# Thermal ignition limit of N₂O in an overheated process line

## Problem

A long, straight process line of inner radius $R$ = 5 mm stands without flow, filled with undiluted N₂O at a regulated pressure $p$ = 500 kPa. A heater fault holds the wall at $T_0$ = 1040 K.

I represent the gas by a model with the single overall reaction

$$\mathrm{N_2O \rightarrow N_2 + \tfrac12\,O_2},$$

which releases the heat $Q$ per mole of N₂O and runs at the molar rate per unit volume

$$w(T)=A\,c_0\exp\left(-\frac{E}{R_gT}\right),\qquad c_0=\frac{Xp}{R_gT_0}. \tag{1}$$

Here $R_g$ = 8.314 J/(mol K) is the gas constant and $X$ is the mole fraction of N₂O, equal to 1 for the undiluted gas. The five parameters in the table are assumed round values, so every numerical result below belongs to this model gas.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Heat released per mole | $Q$ | 80 kJ/mol |
| Activation energy | $E$ | 250 kJ/mol |
| Pre-exponential factor | $A$ | 10¹¹ s⁻¹ |
| Thermal conductivity | $\lambda$ | 0.07 W/(m K) |
| Molar heat capacity | $c_p$ | 50 J/(mol K) |

I work under four premises.

1. The gas is at rest and carries heat by conduction, with constant $\lambda$. Convection and radiation are left out.
2. The temperature depends on the distance $r$ from the axis and not on the axial or angular position. It is smooth on the axis and equals $T_0$ at the wall, where no reaction takes place.
3. The reactant concentration stays at the ideal-gas value $c_0$ everywhere in the line. The heating is thus of zero order: $w$ varies with position and time through the temperature alone.
4. The Arrhenius exponent is linearised in $T-T_0$, which is the Frank-Kamenetskii approximation. I use this premise in parts (a) to (d) and relax it in part (e).

The tasks are as follows.

**(a)** Derive the condition under which a steady temperature profile exists, find the temperature excess on the axis at the limit, and decide which steady profiles are stable.

**(b)** Decide whether the line has a steady state at the given wall temperature. If it has, find the axis temperature and the heat flow to the wall per unit length.

**(c)** Find the wall temperature at which the line reaches the ignition limit, and describe the state of the gas there.

**(d)** For a worse fault, with the wall at $T_1$ = 1100 K, find the largest pressure, the largest radius and the largest N₂O mole fraction that each restore a steady state when changed singly. The diluent is inert and is assumed to leave the tabulated parameters unchanged.

**(e)** Find how the limit moves when the Arrhenius exponent is kept to the next order.

## Solution

### (a) The ignition limit

**Heat balance.** I take a cylindrical shell between $r$ and $r+dr$. By Fourier's law the outward heat flow per unit length is $-2\pi r\lambda\,dT/dr$, and in a steady state its increase across the shell equals the heat $2\pi r\,Qw\,dr$ released inside the shell. This gives

$$\frac{\lambda}{r}\frac{d}{dr}\left(r\frac{dT}{dr}\right)+Q\,w(T)=0,\qquad \left.\frac{dT}{dr}\right|_{r=0}=0,\qquad T(R)=T_0 , \tag{2}$$

with both terms in W/m³. I define ignition as the loss of the steady solution of this problem.

**Scaling.** I introduce a temperature scale $T_*$ and three pure numbers,

$$T_*=\frac{R_gT_0^2}{E},\qquad \theta=\frac{T-T_0}{T_*},\qquad x=\frac rR,\qquad \varepsilon=\frac{R_gT_0}{E}.$$

Then $T=T_0(1+\varepsilon\theta)$, and the exponent in (1) becomes

$$-\frac{E}{R_gT}=-\frac{1}{\varepsilon(1+\varepsilon\theta)}=-\frac{E}{R_gT_0}+\frac{\theta}{1+\varepsilon\theta}. \tag{3}$$

Premise 4 replaces the last term by $\theta$, so that $w=w(T_0)\,e^{\theta}$. Thus $T_*$ is the temperature rise that multiplies the rate by $e$. I divide (2) by $\lambda T_*/R^2$ and write a prime for $d/dx$:

$$\theta''+\frac{\theta'}{x}+\delta\,e^{\theta}=0,\qquad \theta'(0)=0,\qquad\theta(1)=0, \tag{4}$$

$$\delta=\frac{Q\,w(T_0)\,R^2}{\lambda T_*}=\frac{Q\,E\,w(T_0)\,R^2}{\lambda R_gT_0^2}. \tag{5}$$

In the first form of (5) the numerator has the unit (J/mol)(mol m⁻³ s⁻¹)(m²) = W/m, and the denominator has the unit (W m⁻¹ K⁻¹)(K) = W/m. The Frank-Kamenetskii parameter $\delta$ is therefore a pure number, and it is the single parameter of (4).

**Integration.** To prove that solutions cease to exist I need all of them, so I integrate (4) directly. I set

$$v=x\theta',\qquad y=\delta x^2e^{\theta}.$$

Both vanish on the axis, because $\theta$ is smooth there. Equation (4) and the derivative of the definition of $y$ give

$$xv'=-y,\qquad xy'=(2+v)\,y .$$

Substituting the first relation into the second gives $y'=-(2+v)v'$. Hence $y+2v+v^2/2$ is constant, and its value on the axis is zero:

$$y=-\tfrac12\,v\,(v+4),\qquad xv'=\tfrac12\,v\,(v+4). \tag{6}$$

For $x>0$ the quantity $y$ is positive, which confines $v$ to $-4<v<0$. The second relation in (6) separates:

$$\left(\frac1v-\frac1{v+4}\right)dv=\frac{2\,dx}{x}\quad\Longrightarrow\quad\frac{v}{v+4}=-bx^2 .$$

The integration constant $b$ is positive, since $v$ and $v+4$ have opposite signs. Solving for $v$ and inserting it into the first relation in (6), I find

$$v=-\frac{4bx^2}{1+bx^2},\qquad \delta\,e^{\theta}=\frac{y}{x^2}=\frac{8b}{(1+bx^2)^2}. \tag{7}$$

The wall condition $\theta(1)=0$ ties $b$ to $\delta$ and fixes the profile:

$$\delta=\frac{8b}{(1+b)^2},\qquad \theta(x)=2\ln\frac{1+b}{1+bx^2}. \tag{8}$$

Every solution of (4) that is smooth on the axis has this form.

**The limit.** From the first relation in (8),

$$2-\delta=\frac{2(1-b)^2}{(1+b)^2}\ge 0 .$$

Steady solutions therefore exist only for $\delta\le2$, with equality at $b=1$. For $0<\delta<2$ the quadratic $\delta(1+b)^2=8b$ has the two positive roots

$$b_\pm=\frac{4-\delta\pm2\sqrt{4-2\delta}}{\delta},\qquad b_+b_-=1, \tag{9}$$

so that $b_-<1<b_+$. The two roots merge at $\delta=2$, which is the turning point of the family of solutions. There the profile is $\theta_c=2\ln[2/(1+x^2)]$, and the result is

$$\boxed{\;\delta_c=2,\qquad T(0)-T_0=2\ln2\;\frac{R_gT_0^2}{E}\quad\text{at the limit.}\;} \tag{10}$$

Since $e^{\theta_c(0)}=4$, the reaction at the limit runs four times as fast on the axis as next to the wall.

**Heat flow.** The heat that reaches the wall per unit length is

$$q=-2\pi R\lambda\left.\frac{dT}{dr}\right|_{R}=-2\pi\lambda T_*\,v(1)=8\pi\lambda T_*\,\frac{b}{1+b}. \tag{11}$$

The reaction rate averaged over the cross-section is

$$\bar w=w(T_0)\int_0^1 e^{\theta}\,2x\,dx=(1+b)\,w(T_0). \tag{12}$$

With (5) and (8), the heat released per unit length, $\pi R^2Q\bar w$, reduces to the right side of (11), so the energy balance closes. At the limit $\bar w=2w(T_0)$ and $q=4\pi\lambda T_*$.

**Stability.** To choose between $b_-$ and $b_+$ I set the left side of the differential equation in (2) equal to $C\,\partial T/\partial t$. I take the heat capacity per unit volume as the constant $C=c_p\,p/(R_gT_0)$, which defines the conduction time

$$t_d=\frac{CR^2}{\lambda}.$$

A small disturbance $\eta(x)\,e^{\sigma t/t_d}$ of a steady profile obeys

$$\mathcal L\eta\equiv\eta''+\frac{\eta'}{x}+V\eta=\sigma\eta,\qquad V=\frac{8b}{(1+bx^2)^2},$$

with $\eta'(0)=0$ and $\eta(1)=0$. By Sturm–Liouville theory the eigenfunction with the largest $\sigma$ can be taken positive for $0\le x<1$, with $\eta'(1)<0$. Differentiation shows that

$$\psi=\frac{1-bx^2}{1+bx^2}$$

satisfies $\mathcal L\psi=0$. For any smooth $\eta$ that vanishes at the wall, two integrations by parts then give

$$\int_0^1\psi\,(\mathcal L\eta)\,x\,dx=\psi(1)\,\eta'(1). \tag{13}$$

For the leading eigenfunction the left side is $\sigma\int_0^1\psi\eta\,x\,dx$. If $b<1$, then $\psi$ is positive up to and including the wall, the right side is negative, and $\sigma<0$. If $b=1$, then $\psi(1)=0$ and $\sigma=0$.

For $b>1$ I use the variational principle, by which the largest $\sigma$ is the maximum of

$$\frac{\int_0^1(V\eta^2-\eta'^2)\,x\,dx}{\int_0^1\eta^2\,x\,dx}.$$

As a trial function I take $\psi$ out to its zero at $x=b^{-1/2}$, continued by zero from there to the wall. Integration by parts with $\mathcal L\psi=0$ makes the numerator vanish. This trial function has a kink and so is not an eigenfunction, which means that the maximum is greater than zero.

The profile with $b_-$ is thus stable against small radial disturbances, and the profile with $b_+$ is unstable. I take $b_-$ as the state of the line.

The steady profiles form a single arch when $\delta$ from (8) is plotted against the axis excess $\theta(0)=2\ln(1+b)$, with the stable profiles ($b_-$) on the rising side and the unstable ones ($b_+$) on the falling side. The two sides meet at the maximum, $\delta=2$ and $\theta(0)=2\ln2$, above which no steady state exists. A lower level cuts the arch twice: the value $\delta$ = 1.28 found in part (b) does so at $\theta(0)$ = 0.444 and 3.23.

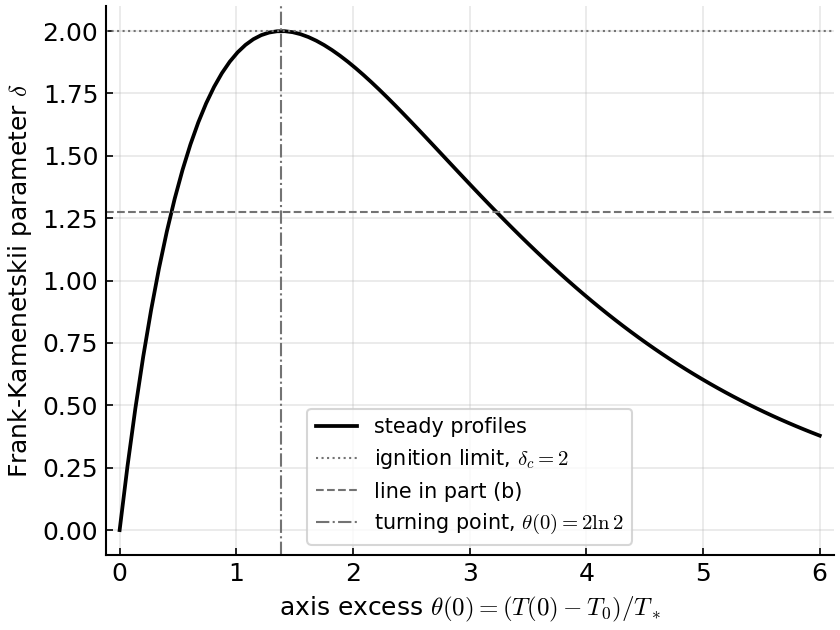

### (b) The line at the given wall temperature

I first evaluate the quantities that enter (5). The exponent at the wall is

$E/(R_gT_0)$ = (2.50 × 10⁵ J/mol) / [(8.314 J/(mol K)) × (1040 K)] = 28.91,

and the temperature scale is

$T_*$ = (1040 K) / 28.91 = 35.97 K.

The concentration follows from (1) with $X=1$:

$c_0$ = (5.00 × 10⁵ Pa) / [(8.314 J/(mol K)) × (1040 K)] = 57.8 mol/m³.

The rate coefficient at the wall is $A\exp(-E/R_gT_0)$ = 0.0278 s⁻¹, so that

$w(T_0)$ = (0.0278 s⁻¹) × (57.8 mol/m³) = 1.61 mol/(m³ s).

Multiplying by $Q$ gives the heat release $Qw(T_0)$ = 1.29 × 10⁵ W/m³. Equation (5) now yields

$\delta$ = (1.29 × 10⁵ W/m³) × (0.00500 m)² / [(0.07 W/(m K)) × (35.97 K)] = **1.28**.

This is less than 2, so the line has a steady state. The roots (9) are $b_-$ = 0.249 and $b_+$ = 4.02. On the stable profile, (8) gives $\theta(0)=2\ln(1+b_-)$ = 0.444, and the excess on the axis is

$T(0)-T_0$ = 0.444 × (35.97 K) = **16.0 K**.

The axis is therefore at 1056 K. The unstable profile has an axis excess of 116 K.

From (11), the heat flow to the wall in the stable state is

$q$ = $8\pi$ × (0.07 W/(m K)) × (35.97 K) × 0.199 = **12.6 W/m**.

### (c) The critical wall temperature

At fixed pressure the wall temperature enters $\delta$ through the exponential, through the factor $T_0^{-2}$ in (5), and through $c_0\propto T_0^{-1}$. I collect all three in the variable $u=E/(R_gT_0)$. Inserting (1) into (5) gives

$$\delta=D\,u^3e^{-u},\qquad D=\frac{Q\,A\,X\,p\,R^2R_g}{\lambda E^2}. \tag{14}$$

The numerator and the denominator of $D$ both have the unit J³ mol⁻² m⁻¹ s⁻¹ K⁻¹. For the undiluted gas the data give the pure number $D$ = 1.90 × 10⁸.

Since $d\ln u=-d\ln T_0$, the logarithmic derivative of (14) is

$$\frac{d\ln\delta}{d\ln T_0}=u-3 . \tag{15}$$

I restrict the wall temperature to the range $u>3$, in which $\delta$ rises monotonically with $T_0$. The condition $\delta=2$ then has at most one root, and it reads

$$u_c=\ln\frac D2+3\ln u_c . \tag{16}$$

With $\ln(D/2)$ = 18.37, the numerical solution is $u_c$ = 28.41. The critical wall temperature is

$T_c=E/(R_gu_c)$ = (30068 K) / 28.41 = **1058 K**.

The wall in part (b) is 18.4 K below this limit. At $T_c$ the temperature scale is $T_*=T_c/u_c$ = 37.25 K, and (10) gives

$T(0)-T_c$ = $2\ln2$ × (37.25 K) = **51.6 K**.

The limiting steady state, which is marginal ($b=1$, $\sigma=0$), thus has an axis temperature of 1110 K. It delivers to the wall the heat flow

$q$ = $4\pi$ × (0.07 W/(m K)) × (37.25 K) = 32.8 W/m.

At this wall temperature $c_0$ = 56.8 mol/m³ and $C$ = 2840 J/(m³ K), so the conduction time is

$t_d$ = (2840 J/(m³ K)) × (0.00500 m)² / (0.07 W/(m K)) = 1.01 s.

I can now state how much reactant premise 3 treats as replenished. During one conduction time the mean rate (12) converts the fraction $f=\bar w\,t_d/c_0$ of the undiluted gas. At the limit $\bar w=2w(T_c)$, and (5) gives $w(T_c)R^2/\lambda=2T_*/Q$, so that

$$f=\frac{2\,w(T_c)\,c_pR^2}{\lambda}=\frac{4\,c_pT_*}{Q}.$$

Its value is $f$ = 4 × (50 J/(mol K)) × (37.25 K) / (80000 J/mol) = 0.093. The temperature $T_c$ is the limit for a gas whose concentration is maintained against this conversion.

### (d) Pressure, radius and dilution for the worse fault

At $T_1$ = 1100 K the exponent is $u$ = 27.33, and (14) gives $\delta_1$ = 5.22 for the undiluted gas in the original line. This exceeds 2, so no steady state exists and the model gas ignites.

At a fixed wall temperature, (14) makes $\delta$ proportional to $XpR^2$. If $\tilde p$ and $\tilde R$ denote a changed pressure and radius, a steady state exists when

$$X\,\frac{\tilde p}{p}\left(\frac{\tilde R}{R}\right)^2\le\frac{2}{\delta_1}. \tag{17}$$

The right side is 0.383. Changing one quantity at a time, I obtain three limits.

- The undiluted gas in the original line needs $\tilde p\le$ (500 kPa) × 0.383 = **192 kPa**.
- The undiluted gas at the original pressure needs $\tilde R\le$ (5 mm) × 0.619 = **3.09 mm**, where the factor is $\sqrt{2/\delta_1}$.
- The original line at the original total pressure needs $X\le$ **0.383**. This takes at least $(1-X)/X$ = 1.61 mol of inert gas per mole of N₂O.

To see how dilution moves the critical wall temperature, I solve (16) again with $D$ proportional to $X$, keeping the original radius and total pressure. The last column follows from (10).

| $X$ | $u_c$ | $T_c$ (K) | Axis excess at the limit (K) |
|---|---|---|---|
| 1 | 28.41 | 1058 | 51.6 |
| 0.5 | 27.63 | 1088 | 54.6 |
| 0.25 | 26.85 | 1120 | 57.8 |
| 0.1 | 25.82 | 1165 | 62.5 |

The fault temperature $T_1$ lies between the entries for $X$ = 0.5 and $X$ = 0.25, in agreement with the limiting mole fraction from (17). Holding $\delta=2$ in (14) and using (15) gives the slope of this dependence:

$$\frac{d\ln T_c}{d\ln(XpR^2)}=-\frac{1}{u_c-3}.$$

For the undiluted gas its magnitude is 0.0394. Over the whole table, dilution from $X=1$ to $X$ = 0.1 raises the critical wall temperature by 106 K. Because $R$ enters squared, halving the radius has the same effect as dividing the mole fraction by four.

### (e) The next order of the Arrhenius exponent

I now return to (3) and expand the rate factor one order further:

$$\exp\frac{\theta}{1+\varepsilon\theta}=e^{\theta}\left[1-\varepsilon\theta^2+O(\varepsilon^2)\right].$$

This factor replaces $e^\theta$ in (4). I identify the ignition limit with the turning point that continues the one found in part (a), and I take its position to depend smoothly on $\varepsilon$:

$$\delta_c=2\left[1+\kappa\varepsilon+O(\varepsilon^2)\right],\qquad\theta=\theta_c+\varepsilon\theta_1+O(\varepsilon^2).$$

The terms of first order in $\varepsilon$ give

$$\mathcal L\theta_1=2e^{\theta_c}\left(\theta_c^2-\kappa\right),\qquad\theta_1'(0)=0,\qquad\theta_1(1)=0,$$

where $\mathcal L$ is taken at $b=1$, so that $V=2e^{\theta_c}$. I apply (13) with $\eta=\theta_1$. Its right side vanishes because $\psi(1)=0$ at $b=1$, and this determines $\kappa$:

$$\kappa=\frac{\int_0^1\psi\,\theta_c^2\,e^{\theta_c}\,x\,dx}{\int_0^1\psi\,e^{\theta_c}\,x\,dx}.$$

The substitution $s=2/(1+x^2)$ gives $\psi=s-1$, $\theta_c=2\ln s$ and $e^{\theta_c}x\,dx=-ds$, with $s$ running from 2 on the axis to 1 at the wall. The denominator becomes $\int_1^2(s-1)\,ds=1/2$. The numerator is four times

$$\int_1^2(s-1)\ln^2s\,ds=\left[\left(\frac{s^2}{2}-s\right)\ln^2s-\left(\frac{s^2}{2}-2s\right)\ln s+\frac{s^2}{4}-2s\right]_1^2=2\ln2-\frac54 .$$

Hence $\kappa=16\ln2-10$, which equals 1.090, and

$$\delta_c=2\left[1+(16\ln2-10)\,\varepsilon+O(\varepsilon^2)\right]. \tag{18}$$

The correction is positive, in keeping with (3): for $\theta>0$ the full exponent $\theta/(1+\varepsilon\theta)$ is smaller than $\theta$, so the linearised exponent overstates the heat release.

For the undiluted gas at its limit, $\varepsilon=1/u_c$ = 0.0352, and (18) gives $\delta_c$ = 2.08 to first order. By (15), a relative increase $\kappa\varepsilon$ of the critical parameter moves the critical wall temperature by

$$\Delta T_c=\frac{\kappa\,\varepsilon\,T_c}{u_c-3}$$

to the same order. With the values from part (c),

$\Delta T_c$ = 1.090 × 0.0352 × (1058 K) / 25.41 = **1.6 K**.

Under premises 1 to 3, the model line therefore reaches its ignition limit at a wall temperature of 1058 K with the linearised exponent, and at 1060 K with the first-order correction included.